Energy of a low-angle boundary in silicon: solution key

PROBLEM

A symmetric tilt boundary in a silicon crystal lies in the plane x = 0. It is a wall of straight edge dislocations parallel to z at the heights y = nD, where n runs over all integers. Each has a Burgers vector of length b along x. The crystal is modelled as an infinite, isotropic, linear elastic body with shear modulus μ and Poisson ratio ν, and it carries no applied load. The tilt angle θ is in radians and small. The boundary energy γ is the excess energy per unit area.

(a) Show that γ = E₀ θ (A − ln θ), with E₀ = μb/[4π(1 − ν)] and A = 1 + ln[b/(2πr₀)], where r₀ is an effective core radius that contains the core energy.
(b) Show that γ/γₘ = (θ/θₘ)[1 − ln(θ/θₘ)], where γₘ is the maximum of the function in (a) and θₘ its position. Find the energy needed to split one boundary into two.
(c) Show that a twist boundary made of a square network of screw dislocations has E₀ = μb/(2π).
(d) Evaluate the results for θ = 0.04.

Conventions. Tensile stress is positive. W is the energy per unit length of one dislocation, so a single wall has γ = W/D. Two abbreviations are used:

K = μb²/[4π(1 − ν)] for an edge dislocation,
Kₛ = μb²/(4π) for a screw dislocation.

FIRST DERIVATION: SUM OF THE STRESS FIELDS AND WORK ON CUTS

Step 1. Spacing.
A stretch of boundary with N dislocations has length ND. The two grains are each turned by θ/2, so the closure failure over this length is 2ND sin(θ/2). It must equal the total Burgers vector Nb. Hence D = b/[2 sin(θ/2)], which to leading order in θ is

D = b/θ. (1)

Step 2. Stress of the wall.
The Volterra field of one edge dislocation at the origin has the shear stress

σxy = (K/b) · 2x(x² − y²)/(x² + y²)². (2)

On the slip plane y = 0, the dislocation at height nD contributes (2) with y² = n²D². Each term can be written as a derivative:

x(x² − n²D²)/(x² + n²D²)² = −x d/dx [x/(x² + n²D²)].

The standard sum Σ x/(x² + n²D²) = (π/D) coth(πx/D), over all integers n, then gives

σxy(x, 0) = (K/b) · 2π²x / [D² sinh²(πx/D)]. (3)

The mean of σxy over one period in y is proportional to the integral of (2) over all y. That integral vanishes, because (x² − y²)/(x² + y²)² is the y-derivative of y/(x² + y²), which is zero at both ends. The stresses σxx and σyy of one dislocation are odd in y, so their means vanish under symmetric summation. What remains is periodic in y with zero mean and decays exponentially with |x|. Distant surfaces therefore contribute no work.

Step 3. Work of formation.
Cut the crystal on every half-plane y = nD, x > r_c, and displace the faces of all cuts by b together. The stress grows in proportion to the displacement, which gives a factor 1/2. The material inside the tube of radius r_c, together with the work of the tractions on its surface, contributes w_c per unit length. For r_c ≪ D, w_c is taken as independent of D. Thus

W = (b/2) ∫ σxy(x, 0) dx + w_c, with x from r_c to ∞.

With η = πx/D and η_c = πr_c/D, equation (3) turns this into

W = K ∫ η/sinh²η dη + w_c, with η from η_c to ∞.

The function η coth η − ln(2 sinh η) has the derivative −η/sinh²η and tends to zero at infinity. Therefore

W = K [η_c coth η_c − ln(2 sinh η_c)] + w_c. (4)

Step 4. Small angle.
For small η, coth η = 1/η + η/3 + … and ln(sinh η) = ln η + η²/6 + …. The bracket in (4) becomes

1 − ln(2η_c) + η_c²/6 + …. (5)

Keep the first two terms and define the effective radius r₀ = r_c exp(−w_c/K). Then

W = K [1 − ln(2πr₀/D)].

Divide by D and insert (1). Since K/D = μbθ/[4π(1 − ν)] = E₀θ,

γ = E₀ θ (A − ln θ), A = 1 + ln[b/(2πr₀)]. (6)

This answers (a).

Step 5. Maximum and scaled form.
From (6), dγ/dθ = E₀(A − 1 − ln θ), and the second derivative −E₀/θ is negative. The maximum is at

ln θₘ = A − 1, so θₘ = b/(2πr₀) and γₘ = E₀θₘ. (7)

Substituting A = 1 + ln θₘ in (6) and dividing by γₘ gives

γ/γₘ = (θ/θₘ)[1 − ln(θ/θₘ)]. (8)

Equation (8) is an algebraic rewriting of (6). It holds for the same small angles, with θₘ and γₘ as its two parameters.

Step 6. Splitting.
Let a boundary of angle θ = θ₁ + θ₂ separate into two distant parallel boundaries of the same type with positive angles θ₁ and θ₂. The constant A cancels in the energy change:

γ(θ₁) + γ(θ₂) − γ(θ) = E₀[θ₁ ln(θ/θ₁) + θ₂ ln(θ/θ₂)]. (9)

Both logarithms are positive, so the splitting costs energy. For two equal halves the cost is E₀θ ln 2. This completes (b).

Step 7. Square screw network.
Let the first set of screws lie along z at y = nD, and the second along y at z = mD, with m any integer. Both sets have the same handedness and spacing D = b/θ. One screw along z at the origin has

σyz = (μb/2π) x/(x² + y²).

The sum over the first set on the plane y = 0 is

σyz⁽¹⁾ = (μb/2D) coth(πx/D).

For x > 0 this tends to μb/(2D), so one set alone has a long-range stress. The second set follows from the first by a quarter turn about x, which reverses the sign of σyz. Its mean over z for x > 0 is −μb/(2D). The two long-range stresses cancel.

The cut on y = 0, x > r_c is now displaced by b along z. The displacement does not vary with z, so the work involves the mean stress alone:

Wₛ = (b/2)(μb/2D) ∫ [coth(πx/D) − 1] dx + wₜ, with x from r_c to ∞,
Wₛ = −Kₛ ln[1 − exp(−2πr_c/D)] + wₜ. (10)

Here wₜ is the core contribution per unit length. For r_c ≪ D, and with rₛ = r_c exp(−wₜ/Kₛ), this is Wₛ = Kₛ ln[D/(2πrₛ)]. Each of the two sets contributes Wₛ/D to the boundary energy:

γ = (2/D)Wₛ = (μb/2π) θ {ln[b/(2πrₛ)] − ln θ}. (11)

Hence E₀ = μb/(2π) for the network, and its constant is A = ln[b/(2πrₛ)]. A finite extra energy e at each crossing would add e/D² = eθ²/b², whose ratio to θ vanishes as θ → 0. This answers (c).

SECOND DERIVATION: HARMONICS OF THE DISPLACEMENT JUMP

This route uses neither the field of a single dislocation nor a sum of such fields. It treats the boundary as a jump in displacement between two half-crystals.

Step 1. The jump.
Let J(y) = uₓ(0⁺, y) − uₓ(0⁻, y). Between neighbouring dislocations the lattice is joined perfectly, so J is constant there. At each dislocation it changes by b. With a suitable choice of direction, J is the staircase b floor(y/D). Apart from a constant shift, its Fourier representation is

J(y) = (b/D) y + Σ δₙ sin(kₙy), δₙ = b/(πn), kₙ = 2πn/D, n = 1, 2, …. (12)

The linear term is produced by the displacements uₓ = ±by/(2D), u_y = ∓bx/(2D), with the upper signs for x > 0. These are rigid rotations of the two halves by b/(2D) in opposite senses. They cause no stress, and the relative rotation is θ = b/D. All elastic energy comes from the harmonics.

Step 2. Response of a half-crystal.
Consider x > 0 in plane strain and a harmonic of wavenumber k. A shift of the origin of y turns its sine into a cosine. The Airy function

φ = (P/k²)(1 + kx) e^(−kx) cos ky (13)

satisfies the biharmonic equation. With σxx = ∂²φ/∂y², σyy = ∂²φ/∂x² and σxy = −∂²φ/∂x∂y it gives

σxx = −P(1 + kx) e^(−kx) cos ky,
σyy = −P(1 − kx) e^(−kx) cos ky,
σxy = −Pkx e^(−kx) sin ky.

The shear stress vanishes at x = 0, as the mirror symmetry of the opening requires. Hooke's law in plane strain is εxx = [(1 − ν)σxx − νσyy]/(2μ). Since the displacement vanishes at infinity,

uₓ(0⁺, y) = −∫ εxx dx = [(1 − ν)P/(μk)] cos ky, with x from 0 to ∞. (14)

The other half-crystal has the opposite displacement. The amplitude of the jump is therefore δ = 2(1 − ν)P/(μk), or P = μkδ/[2(1 − ν)].

Step 3. Energy of a harmonic.
The faces are displaced against the pressure P cos ky by the jump δ cos ky. The mean of cos² is 1/2 and linear loading gives another 1/2, so the energy per unit area is

g = Pδ/4 = μkδ²/[8(1 − ν)]. (15)

Products of different harmonics have zero mean over a period, so the energies add. Inserting (12) in (15) gives

gₙ = μb²/[4π(1 − ν)Dn] = E₀θ/n. (16)

The prefactor E₀ is now fixed, and the logarithm comes from the sum over 1/n.

Step 4. Finite core.
A perfectly sharp step makes the sum of (16) diverge. Let each step be spread over y with the normalised weight w/[π(y² + w²)], where w ≪ D. The Fourier transform of this weight is exp(−kw) for k > 0. Each amplitude δₙ acquires this factor and each energy its square. With q = 4πw/D,

Σ exp(−nq)/n = −ln(1 − e^(−q)) = −ln q + q/2 + …. (17)

Let w_s be the remaining core energy per unit length, taken as independent of D. To leading order in w/D,

γ = E₀θ {ln[b/(4πw)] + w_s/K − ln θ}. (18)

Setting r₀ = 2w exp(1 − w_s/K) makes the first two terms in the braces equal to 1 + ln[b/(2πr₀)]. This is (6). Parts (7) to (9) follow from (6) by the algebra already given.

Step 5. Square screw network.
For screws along z the jump is in u_z and has the same staircase form in y. A harmonic of amplitude δ gives u_z = ±(δ/2) e^(−k|x|) sin ky, which satisfies Laplace's equation. The traction on x = 0 has the amplitude μkδ/2, and the energy per unit area is μkδ²/8. Compared with (15), the factor 1/(1 − ν) is absent. One set therefore contributes μbθ/(4πn) in harmonic n.

The second set has its jump in u_y, which varies with z. Its harmonics exert a traction along y on the plane x = 0, while the jump of the first set is along z. The mutual work is zero, and the energies of the two sets add. The linear parts of the jumps, (b/D)y in u_z and −(b/D)z in u_y, together form a rigid rotation about x by θ = b/D and cause no stress. With the core weight of Step 4,

γ = (μb/2π) θ {ln[b/(4πw)] + wₜ/Kₛ − ln θ}, (19)

where wₜ now denotes the remaining core energy per length of screw. With rₛ = 2w exp(−wₜ/Kₛ) this is (11), and again E₀ = μb/(2π).

EVALUATION FOR PART (d)

The stiffnesses of silicon are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa (compiled values, Oses 2018). The isotropic model takes their Voigt averages:

μ = (C₁₁ − C₁₂ + 3C₄₄)/5 = 68.0 GPa,
B = (C₁₁ + 2C₁₂)/3 = 97.8 GPa,
ν = (3B − 2μ)/[2(3B + μ)] = 0.218.

The Burgers vector b = 0.4 nm and the effective core radius r₀ = 0.2 nm are assumed. The energies below are therefore those of the model.

Spacing: D = b/θ = 10 nm.
Tilt prefactor: E₀ = 2.77 J/m².
Core constant: A = −0.145.
Boundary energy: γ = 0.340 J/m².
Energy per length of dislocation: W = γD = 21.2 eV/nm.
Parameters of the scaled form: θₘ = 0.318 and γₘ = 0.881 J/m².
Cost of splitting into two equal halves: E₀θ ln 2 = 0.0768 J/m².
Prefactor of the screw network: μb/(2π) = 4.33 J/m².

If w_c = 0, then r_c = r₀, and the first term dropped from (5) is η_c²/6 = 6.6 × 10⁻⁴. The retained bracket A − ln θ is 3.07. The prefactor of the network exceeds that of the tilt wall by the factor 2(1 − ν) = 1.56.

The two curves of γ against θ nearly coincide at small angles and separate visibly towards θₘ, where the full bracket gives the higher energy. They show W/D from (4) and its small-angle form (6) for the tilt wall, with the Voigt values of μ and ν, b = 0.4 nm, r_c = r₀ = 0.2 nm and w_c = 0. Both use D = b/θ, so their separation shows only the effect of the terms dropped from (5).

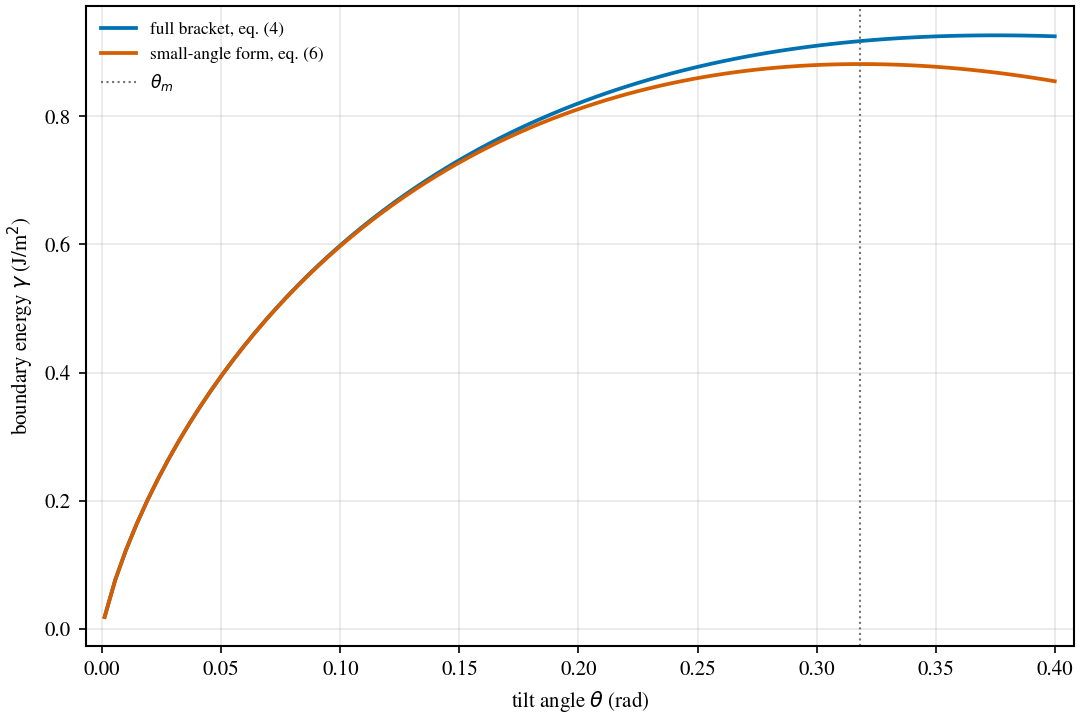

WHAT EACH ROUTE ASSUMES

Both routes assume
– isotropic linear elasticity and no applied load;
– straight, equally spaced dislocations of one Burgers length in each set;
– a small angle, so that D = b/θ and the core size is small against D;
– a core energy per unit length that does not depend on D.

The first route also assumes
– the Volterra stress field of a single dislocation;
– superposition of these fields, summed symmetrically along the wall;
– a sharp core radius r_c at which the elastic cut begins.

The second route also assumes
– a perfect join of the two half-crystals between dislocations, which makes the jump a staircase;
– a smooth spreading of each step with width w, in place of a sharp radius.

The two core descriptions enter A through r₀ or rₛ. The prefactor E₀ contains neither r_c nor w, and both routes give it the same value.